\section*{A cusped rainbow read backwards}

\textbf{Lecturer.} A titanium atom of mass 47.9 amu is scattered by an N$_2$ molecule of mass 28.0 amu; their reduced mass is $\mu$. The relative velocity, of magnitude $v$, points along $z$, the molecular axis is aligned along $x$, and $\theta_x,\theta_y$ are the small deflection angles in the centre-of-mass frame. The scattering pattern is symmetric about the line $\theta_x=0$. It has a brightest spot on that line and two arms that open towards larger $\theta_y$. At each of three speeds we read off the position $\theta_p$ of the spot, the distance $\Delta_\parallel$ from it to the next minimum at larger $\theta_y$, the distance $\Delta_\perp$ between the two minima that flank it in the $\theta_x$ direction, and the cross section at the spot. The values are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{lccc}
$v$ (km/s) & 20 & 40 & 80 \\ \hline
$\theta_p$ (rad) & 0.1013 & 0.02724 & 0.00753 \\
$\Delta_\parallel$ (rad) & 0.0192 & 0.00670 & 0.00237 \\
$\Delta_\perp$ (rad) & 0.0148 & 0.00630 & 0.00263 \\
$d\sigma/d\Omega$ (nm$^2$/sr) & 23.3 & 255 & 3030
\end{tabular}
\end{center}

Take the speeds and masses as free of error, and the twelve readings as having independent errors. The relative standard deviations are $\delta_\theta=0.3\%$ for the position, $\delta_w=1\%$ for each width and $\delta_I=3\%$ for the cross section. Find the type of the caustic, and then the interaction that produces it.

\textbf{Student.} Classical rays give an infinite intensity on a caustic, whatever its type. How can a table of finite numbers tell one type from another?

\textbf{Lecturer.} Through the way the wave amplitude grows as the classical limit is approached. With a large parameter $k$, $m$ integration variables $\xi$ and control parameters $c$, define
\begin{equation}
\psi_k(c)=\Bigl(\frac{k}{2\pi}\Bigr)^{m/2}\int e^{ik\Phi(\xi;c)}\,d^m\xi ,
\label{canon}
\end{equation}
understood as the limit of a damped integral. Rays are the stationary points of $\Phi$. By the method of stationary phase, a ray with nonzero Hessian determinant contributes a term of modulus $|\det\Phi''|^{-1/2}$, independent of $k$. On a caustic that determinant vanishes.

By Thom's classification, a structurally stable caustic with at most three control parameters has locally one of five normal forms, apart from quadratic terms in the remaining variables. Each quadratic variable gives a Fresnel integral proportional to $k^{-1/2}$, which cancels its share of the prefactor. Three of the five forms belong to the series $A_n$, with $m=1$ and
\begin{equation}
\Phi=\xi^{n+1}+\sum_{j=1}^{n-1}c_j\xi^j .
\end{equation}
Substitute $\xi=k^{-1/(n+1)}t$. The leading term of $k\Phi$ becomes $t^{n+1}$, the others become $k^{1-j/(n+1)}c_jt^j$, and $d\xi$ supplies a factor $k^{-1/(n+1)}$. Hence
\begin{equation}
\psi_k(c_j)=k^{\beta}\,\psi_1(k^{\sigma_j}c_j),\qquad
\beta=\frac12-\frac1{n+1},\qquad \sigma_j=1-\frac{j}{n+1}.
\label{scale}
\end{equation}

\textbf{Student.} That is a change of variable. You have not evaluated anything, so where are the fringes?

\textbf{Lecturer.} In $\psi_1$, which does not contain $k$. Each maximum or minimum of $|\psi_1|$ sits at fixed values of its arguments. The distance between two of them along $c_j$ therefore scales as $k^{-\sigma_j}$, and the intensity at a maximum as $k^{2\beta}$. We call $\beta$ the singularity index and the $\sigma_j$ the fringe exponents. For the cusp, $n=3$, the reflection $\xi\to-\xi$ reverses $c_1$ and keeps $c_2$. So $c_1$ runs across the symmetry axis, with widths proportional to $k^{-3/4}$, and $c_2$ runs along it, with widths proportional to $k^{-1/2}$.

The other two forms, the elliptic and hyperbolic umbilics, have $m=2$:
\begin{equation}
\begin{aligned}
\Phi_{\rm ell}&=\xi^3-3\xi\eta^2+c_3(\xi^2+\eta^2)+c_2\eta+c_1\xi,\\
\Phi_{\rm hyp}&=\xi^3+\eta^3+c_3\xi\eta+c_2\eta+c_1\xi .
\end{aligned}
\end{equation}
Scaling both variables by $k^{-1/3}$ gives $\beta=1-2/3$. A linear term keeps a factor $k^{2/3}$ and a quadratic term a factor $k^{1/3}$. These are our candidates:

\begin{center}
\begin{tabular}{lcl}
type & $\beta$ & $\sigma_1,\sigma_2,\sigma_3$ \\ \hline
fold, $A_2$ & 1/6 & 2/3 \\
cusp, $A_3$ & 1/4 & 3/4, 1/2 \\
swallowtail, $A_4$ & 3/10 & 4/5, 3/5, 2/5 \\
both umbilics & 1/3 & 2/3, 2/3, 1/3
\end{tabular}
\end{center}

\textbf{Student.} Then your data refute the cusp. From the first column to the last the wave number $\mu v/\hbar$ rises by a factor of 4, so the peak should rise by a factor of 2. It rises by 130. And the width across the axis should shrink faster than the width along it, yet it shrinks by a factor of 5.6 against 8.1.

\textbf{Lecturer.} You have taken $k$ to be the wave number. Equation~\eqref{scale} requires $\Phi$ to stay fixed while $k$ changes, so we must first find out what multiplies the phase. Our premises are those of the eikonal approximation. The molecule is frozen during the passage. The potential $V$ is real, independent of speed, small compared with the collision energy and slowly varying over a wavelength. The phase is accumulated along straight lines. With the impact parameter $\mathbf b=(x,y)$ and $W(\mathbf b)=\int V\,dz$, the amplitude away from the forward direction is
\begin{equation}
f=\frac{\mu v}{2\pi i\hbar}\int\exp\Bigl[-\frac{iW(\mathbf b)}{\hbar v}-\frac{i\mu v}{\hbar}\,\boldsymbol\theta\cdot\mathbf b\Bigr]d^2b ,
\end{equation}
and $d\sigma/d\Omega=|f|^2$. Introduce $s=1/(\hbar v)$ and the reduced angle $\boldsymbol\tau=\mu v^2\boldsymbol\theta$, which is an energy. Since $\mu v/\hbar=\mu v^2s$, the reduced cross section is
\begin{equation}
I=\frac{1}{(\mu v^2)^2}\frac{d\sigma}{d\Omega}
=\Bigl|\frac{s}{2\pi}\int e^{is\Phi}\,d^2b\Bigr|^2,\qquad
\Phi=-W(\mathbf b)-\boldsymbol\tau\cdot\mathbf b .
\label{reduced}
\end{equation}
This is the squared modulus of \eqref{canon} with $m=2$, and $\Phi$ no longer contains the speed. The part of $k$ is played by $s$.

\textbf{Student.} So the faster collision is the less classical one?

\textbf{Lecturer.} At fixed $\boldsymbol\tau$, yes, because the phase differences between rays fall as $1/v$. The reduced widths $w=\mu v^2\Delta$ grow as $v^{\sigma_j}$, and the peak value $I_p$ falls as $v^{-2\beta}$. In the raw variables the widths go as $v^{\sigma_j-2}$ and the peak cross section as $v^{4-2\beta}$. For a cusp your three factors should therefore be 128, 5.7 and 8.0. Reduce the data before you judge them.

\textbf{Student.} I get this.

\begin{center}
\begin{tabular}{lccc}
$v$ (km/s) & 20 & 40 & 80 \\ \hline
$\mu v^2$ (eV) & 73.26 & 293.0 & 1172 \\
$w_\parallel$ (eV) & 1.41 & 1.96 & 2.78 \\
$w_\perp$ (eV) & 1.08 & 1.85 & 3.08 \\
$I_p$ (\AA$^2$/eV$^2$) & 0.434 & 0.297 & 0.221
\end{tabular}
\end{center}

But 1/4 and 3/10 are close together. I doubt that three points can separate them.

\textbf{Lecturer.} Then compute the uncertainty. Suppose that one normal form describes the pattern at all three speeds, with each width measured along one of its control axes and any remaining control parameter zero. For any of the three reduced quantities, call it $Z$, the logarithm is then linear in $\ln v$ by \eqref{scale}. The speeds $v_1,v_2,v_3$ are equally spaced in $\ln v$, so the middle point drops out of the least-squares slope. To first order a relative error in $Z$ is an absolute error in $\ln Z$, and two independent errors of standard deviation $\delta$ add in quadrature:
\begin{equation}
\text{slope}=\frac{\ln(Z_3/Z_1)}{\ln(v_3/v_1)}\pm\frac{\sqrt2\,\delta}{\ln(v_3/v_1)} .
\end{equation}
The slope of $I_p$ is $-2\beta$, which halves the error of $\beta$. The data give
\begin{equation}
\beta=0.244\pm0.015,\quad
\sigma_\perp=0.754\pm0.010,\quad
\sigma_\parallel=0.491\pm0.010.
\end{equation}
All three lie within one standard deviation of the cusp values. The index is 5.1 standard deviations from that of the fold, 3.6 from that of the swallowtail and 5.8 from that of the umbilics. Under this premise the data select the cusp among our candidates.

\textbf{Student.} Granted. But those exponents are the same for any potential that makes a cusp. We have learned nothing about the size of $W$.

\textbf{Lecturer.} That is in the prefactors, and for them we need a model. The two nuclei are alike, so $W$ is even in $x$. Assume that $\partial^2W/\partial x^2$ vanishes at a point of the line $x=0$, and measure $y$ from that point; shifting the origin multiplies $f$ by a phase factor. The model is
\begin{equation}
W=W_0-Gy+\tfrac12Ay^2-Bx^2y-Dx^4 ,
\label{model}
\end{equation}
taken over the whole plane, so that no other part of the potential sends rays to the measured angles. The constant $W_0$ drops out of $I$. The unknowns are $G$, $A$, $B$ and $D$.

\textbf{Student.} You keep $x^4$ and discard $y^3$, which is of lower degree. That looks rigged.

\textbf{Lecturer.} Count powers of $s$ instead of degrees. The term $Gy$ combines with $\tau_yy$. The terms $y^2$ and $x^4$ then set the scales $y\sim s^{-1/2}$ and $x\sim s^{-1/4}$, and a monomial $x^{2l}y^j$ enters the phase with the factor $s^{1-(l+j)/2}$. The three terms with $l+j=2$ are those I kept. The next ones, $y^3$ among them, have $l+j=3$ and carry $s^{-1/2}$, so they vanish as $s\to\infty$. At our finite $s$, their absence is a premise of the model, and the errors we derive will be those of the data within that model.

Now put $u=\tau_y-G$ and complete the square in $y$:
\begin{equation}
\Phi=-\frac A2\Bigl(y-\frac{Bx^2-u}{A}\Bigr)^2+Cx^4-\frac BA\,ux^2-\tau_xx+\frac{u^2}{2A}-W_0 ,
\label{square}
\end{equation}
where
\begin{equation}
C=D+R,\qquad R=\frac{B^2}{2A}.
\end{equation}
Take $A>0$ and $C>0$ for now. The Fresnel integral over $y$ has squared modulus $2\pi/(sA)$. In the remaining integral substitute $t=(sC)^{1/4}x$. Equation~\eqref{reduced} becomes
\begin{equation}
I=\frac{s^{1/2}}{2\pi A\sqrt C}\,|P(X,Y)|^2,\qquad
P(X,Y)=\int_{-\infty}^{\infty}e^{i(t^4+Xt^2+Yt)}\,dt ,
\label{pearcey}
\end{equation}
with the arguments
\begin{equation}
X=-\frac BA\,\frac{s^{1/2}}{C^{1/2}}\,u,\qquad Y=-\frac{s^{3/4}}{C^{1/4}}\,\tau_x .
\label{args}
\end{equation}
$P$ is the Pearcey integral, and the three powers of $s$ are the $2\beta$, $\sigma_\parallel$ and $\sigma_\perp$ of the cusp. The first two derivatives of its phase vanish together at $X=-6t^2$, $Y=8t^3$. The caustic is thus $8X^3+27Y^2=0$, with its tip at the origin and its arms at negative $X$. The arms in our data open towards larger $\theta_y$, so $B>0$.

\textbf{Student.} Then $G$ is the reduced angle of the tip, and I can read it from the brightest spot. Except that $\mu v^2\theta_p$ comes out as 7.42, 7.98 and 8.83 eV, and $G$ should not depend on the speed.

\textbf{Lecturer.} The spot is not at the tip. To locate it, rotate the contour by $t=e^{i\pi/8}r$, which makes the integrand decay:
\begin{equation}
P=e^{i\pi/8}\int_{-\infty}^{\infty}\exp\bigl(-r^4+e^{3i\pi/4}Xr^2+e^{5i\pi/8}Yr\bigr)\,dr .
\end{equation}
Numerical evaluation on $Y=0$ puts the main maximum at $X_p=-2.199$, with height $M=|P|^2=6.944$, and the next minimum at $X_d=-4.378$. On the line $X=X_p$ the flanking minima are at $Y=\pm Y_d$, with $Y_d=2.093$. Write $L=X_p-X_d$. Equations~\eqref{pearcey} and \eqref{args} then predict
\begin{equation}
\begin{aligned}
w_\parallel&=L\,\frac AB\sqrt{C\hbar v}, &
w_\perp&=2Y_d\,C^{1/4}(\hbar v)^{3/4},\\
I_p&=\frac{M}{2\pi A\sqrt{C\hbar v}}, &
\mu v^2\theta_p&=G+\kappa w_\parallel ,
\end{aligned}
\label{forward}
\end{equation}
where $\kappa=-X_p/L=1.009$. Subtract $\kappa w_\parallel$ from your three numbers and they become 6.00, 6.00 and 6.02 eV. Their mean is our estimate of $G$.

\textbf{Student.} For the other coefficients I have three equations at each speed. Which speed do I use? If I combine them, the errors of the fitted exponents will get in.

\textbf{Lecturer.} Use the geometric mean of each row, marked by a bar. Because $v_1v_3=v_2^2$, the geometric mean of any power of $v$ equals its value at $v_2$, so no fitted exponent is needed. Now invert \eqref{forward}. The width across the axis gives $C$. In the product $I_pw_\parallel$ both $A$ and $C$ cancel, which gives $B$. The peak height then gives $A$:
\begin{equation}
C=\frac{\bar w_\perp^4}{(2Y_d)^4(\hbar v_2)^3},\qquad
B=\frac{LM}{2\pi\bar I_p\bar w_\parallel},\qquad
A=\frac{(2Y_d)^2M\hbar v_2}{2\pi\bar I_p\bar w_\perp^2}.
\label{inverse}
\end{equation}
Finally $D=C-R$. The means to insert are $\bar w_\parallel=1.972$ eV, $\bar w_\perp=1.834$ eV and $\bar I_p=0.305$ \AA$^2$/eV$^2$.

\textbf{Student.} A fourth power of a measured width, and then a subtraction. I do not expect much to survive.

\textbf{Lecturer.} Let $\epsilon_\parallel$, $\epsilon_\perp$ and $\epsilon_I$ be the relative errors of the three means. They are independent, and each is the average of three independent errors, so their standard deviations are $\delta_w/\sqrt3$, $\delta_w/\sqrt3$ and $\delta_I/\sqrt3$. Logarithmic differentiation of \eqref{inverse} gives, to first order,
\begin{equation}
\begin{aligned}
\frac{dC}{C}&=4\epsilon_\perp, & \frac{dB}{B}&=-\epsilon_\parallel-\epsilon_I,\\
\frac{dA}{A}&=-2\epsilon_\perp-\epsilon_I, & \frac{dR}{R}&=2\epsilon_\perp-2\epsilon_\parallel-\epsilon_I .
\end{aligned}
\end{equation}
In each expression the terms add in quadrature. For $G$, the mean of three independent differences, the variance is
\begin{equation}
\operatorname{var}G=\frac19\sum_{j=1}^{3}\Bigl[(\mu v_j^2\theta_{p,j}\,\delta_\theta)^2+(\kappa w_{\parallel,j}\,\delta_w)^2\Bigr].
\end{equation}
The results, each with one standard deviation, are

\begin{center}
\begin{tabular}{lll}
$G$ & $6.009\pm0.019$ & eV \\
$A$ & $4.97\pm0.10$ & eV/\AA \\
$B$ & $4.00\pm0.07$ & eV/\AA$^2$ \\
$C$ & $2.018\pm0.047$ & eV/\AA$^3$ \\
$R$ & $1.611\pm0.038$ & eV/\AA$^3$
\end{tabular}
\end{center}

\textbf{Student.} Then $D$ is 0.407 eV/\AA$^3$, and adding the last two errors in quadrature gives it an error of 0.060 eV/\AA$^3$.

\textbf{Lecturer.} That treats $C$ and $R$ as independent, but both contain $\bar w_\perp$. A width read too large raises both, and part of the error cancels in the difference. Go back to the independent errors:
\begin{equation}
dD=(4C-2R)\,\epsilon_\perp+2R\,\epsilon_\parallel+R\,\epsilon_I .
\end{equation}
The three terms have standard deviations 0.028, 0.019 and 0.028 eV/\AA$^3$, and combine to 0.044 eV/\AA$^3$, less than your figure. It is still 11\% of $D$, against 2.3\% for $C$. The fringes measure $C$, and the fraction 0.80 of $C$ comes from the coupling term $Bx^2y$.

\textbf{Student.} Suppose the detector is miscalibrated, so that all three cross sections are $\lambda$ times the true ones. Averaging will not remove that.

\textbf{Lecturer.} It will not, and the exponents will not reveal it, because $\lambda$ cancels in every slope. The identification of the cusp stands, and so do $G$ and $C$, which do not involve $I_p$. By \eqref{inverse} the true $A$, $B$ and $R$ are $\lambda$ times those we inferred. The true $D$ is then $C-\lambda R$, which vanishes at $\lambda=1.25$. Even the sign of $D$ thus rests on the absolute calibration.

\textbf{Student.} It also rests on your taking $A$ and $C$ positive ``for now''. Do the data support that?

\textbf{Lecturer.} They cannot decide it. Look at \eqref{square}. Reversing $A$ and $B$ together at fixed $C$ leaves $B/A$ unchanged and conjugates the Fresnel factor. Reversing $B$ and $C$ together at fixed $A$, followed by $x\to-x$, conjugates the integral over $x$. Neither operation changes $I$. Four sets of signs therefore give the same pattern. In terms of the positive $C$ and $R$ of our table, they have $D=\pm(C-R)$ or $D=\pm(C+R)$, where $C+R=3.63$ eV/\AA$^3$. The data fix $G$, the magnitudes of $A$, $B$ and $C$, and the sign of the product $ABC$. The choice among the four is a further premise.

\textbf{Student.} With that premise, did we recover what you put in?

\textbf{Lecturer.} I made the table from \eqref{forward} with the assumed values $G=6.0$ eV, $A=5.0$ eV/\AA, $B=4.0$ eV/\AA$^2$ and $D=0.4$ eV/\AA$^3$, then shifted the entries to imitate errors and rounded them. They are parameters of the model \eqref{model}, and no claim about real titanium and nitrogen follows from them. Each of the four inferred values lies within one standard deviation of the value I put in.

Compare the three spots of the table with the reduced cross section \eqref{pearcey} along the line $\theta_x=0$, drawn at each speed with the same inferred $G$, $A$, $B$ and $C$. The tip of the cusp stays at $\tau_y=G=6.01$ eV, and each spot sits at the main maximum of its curve, beyond the tip. As the speed falls, that maximum rises as $v^{-1/2}$, while its distance from the tip and the fringe widths shrink as $v^{1/2}$: the slowest collision is the closest to the classical limit.

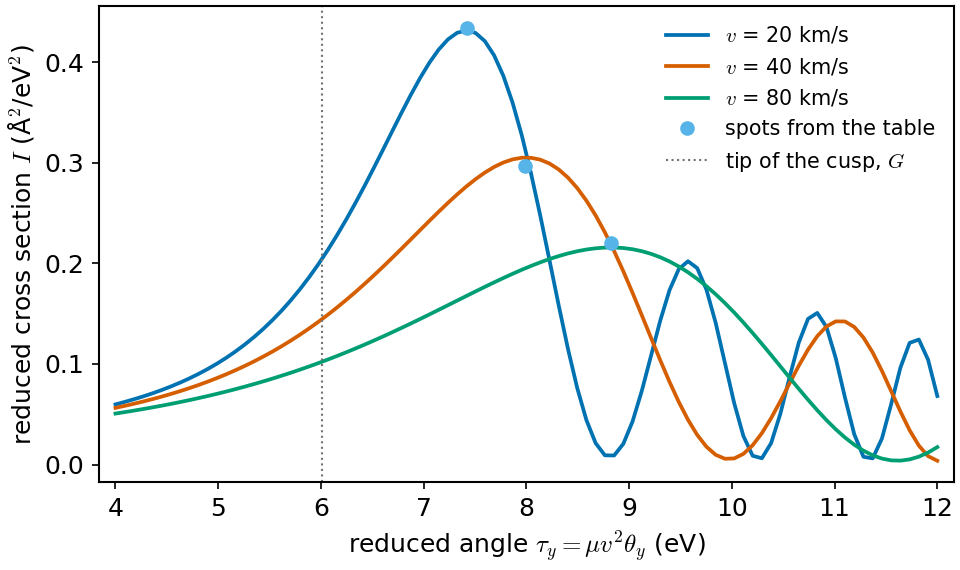

